Dear colleague,

Take two equal silicon wafers, each thinned to $d=$ 50 µm, with softened adhesive of mean thickness $h=$ 20 µm between them. Both can bend. How fast does a thickness wave $\zeta=a\cos kx$ decay?

**Premises.** The wafers are flat when unstressed, with upward deflections $w_1$ (upper) and $w_2$ (lower), so $\zeta=w_1-w_2$. The adhesive is Newtonian and incompressible, with viscosity $\eta$ and no slip at faces that do not move sideways. Its excess pressure $p$ is the sole transverse load; inertia is omitted. I take $a\ll h$, $kh\ll1$ and $kd\ll1$. The flux per unit width and volume conservation are

$$q=-\frac{h^3}{12\eta}\,\partial_x p,\qquad \partial_t\zeta=-\partial_x q=\frac{h^3}{12\eta}\,\partial_x^2p .$$

On a rigid flat carrier $w_2=0$, so $p=B\,\partial_x^4\zeta$, where $B$ is the bending stiffness of one wafer per unit width. The wave then decays as $e^{-\gamma_1t}$ with

$$\gamma_1=\frac{Bh^3k^6}{12\eta}.$$

**Wrong attempt.** "Both wafers have stiffness $B$, so

$$p=B\,\partial_x^4\zeta \quad\text{(wrong)}$$

still holds, and the decay rate is $\gamma_1$."

**The symptom.** The energy does not balance. Equal and opposite loads give each wafer a deflection amplitude $a/2$, so the mean bending energy per area is

$$U=2\cdot\frac{B k^4}{4}\left(\frac a2\right)^2=\frac{Bk^4a^2}{8}.$$

Decay at rate $\gamma$ releases the power $2\gamma U=\gamma Bk^4a^2/4$. The flux amplitude is $\gamma a/k$, so the adhesive dissipates

$$\left\langle\frac{12\eta q^2}{h^3}\right\rangle=\frac{6\eta\gamma^2a^2}{k^2h^3}.$$

At $\gamma=\gamma_1$ this equals $\gamma_1Bk^4a^2/2$, twice the power released.

**The faulty line** is $p=B\,\partial_x^4\zeta$. It assigns the whole thickness wave to one wafer, although the two share it.

**Mended derivation.** For stiffnesses $B_1$ and $B_2$, the pressure pushes the wafers apart:

$$B_1\partial_x^4w_1=p,\qquad B_2\partial_x^4w_2=-p .$$

Dividing by the stiffnesses and subtracting gives

$$\partial_x^4\zeta=\left(\frac1{B_1}+\frac1{B_2}\right)p .$$

Hence

$$\gamma=\frac{h^3k^6}{12\eta}\,\frac{B_1B_2}{B_1+B_2}.$$

For $B_2\to\infty$ the rigid-carrier result returns. For $B_1=B_2=B$ the rate is $\gamma_2=\gamma_1/2$, and the energy balance closes.

**Size of the error.** Let the wafers be (001) with $x$ along [100]. Bending with $\varepsilon_{yy}=0$ and $\sigma_{zz}=0$ gives

$$B=\frac{d^3}{12}\left(C_{11}-\frac{C_{12}^2}{C_{11}}\right).$$

With $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018), $B=$ 0.00147 N m. I assume $\eta=$ 1000 Pa s, a softened hold of 300 s, and a cure that then stops the flow at once without shrinkage.

For a wavelength of 5 mm and an initial amplitude of 1 µm, the model gives:

| | Wrong | Mended |
|---|---:|---:|
| Decay time $1/\gamma$ (s) | 259 | 519 |
| Amplitude after hold (µm) | 0.315 | 0.561 |

The slip doubles the rate and understates the amplitude left at cure by 0.246 µm.

The retained fraction $e^{-\gamma_2t}$ tends to 1 as $k\to0$ at fixed hold time $t$. At a wavelength of 20 mm it is already 99.986 %, so cure freezes that thickness error in.

The steep rise from almost complete levelling to almost none takes only a few millimetres of wavelength, and the mended curve rises first. Plotted is the fraction of the initial amplitude left after a hold of 300 s, against wavelength, for $d=$ 50 µm, $h=$ 20 µm and $\eta=$ 1000 Pa s. The wavelength used in the table lies close to the widest gap between the two curves, which merge towards long waves.

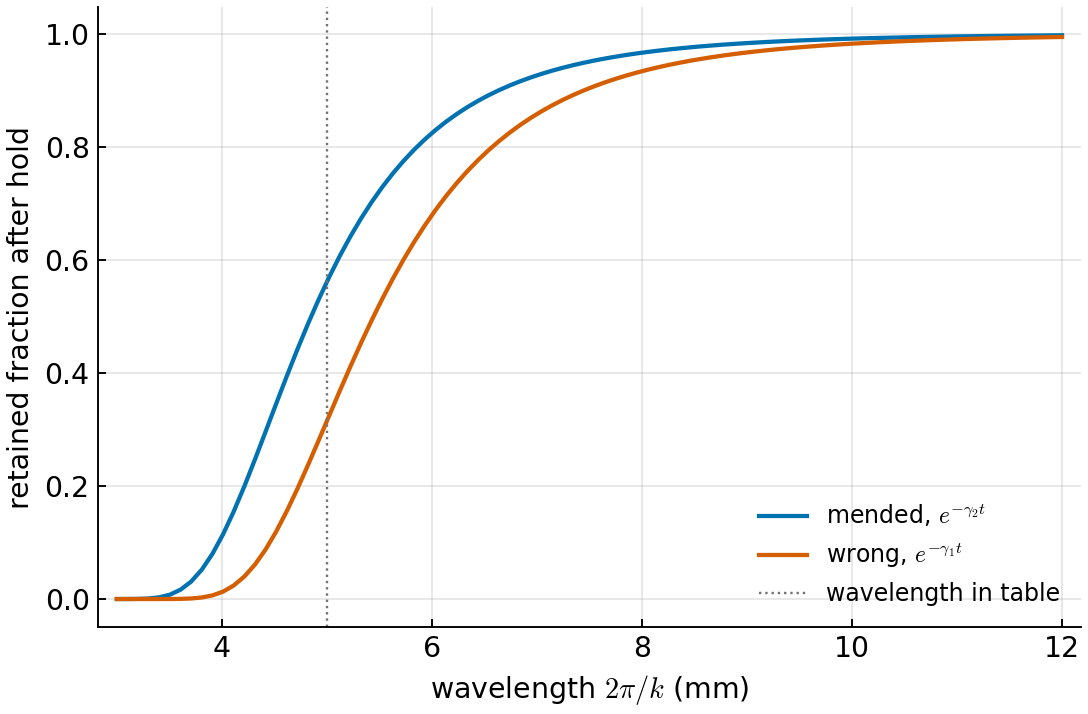

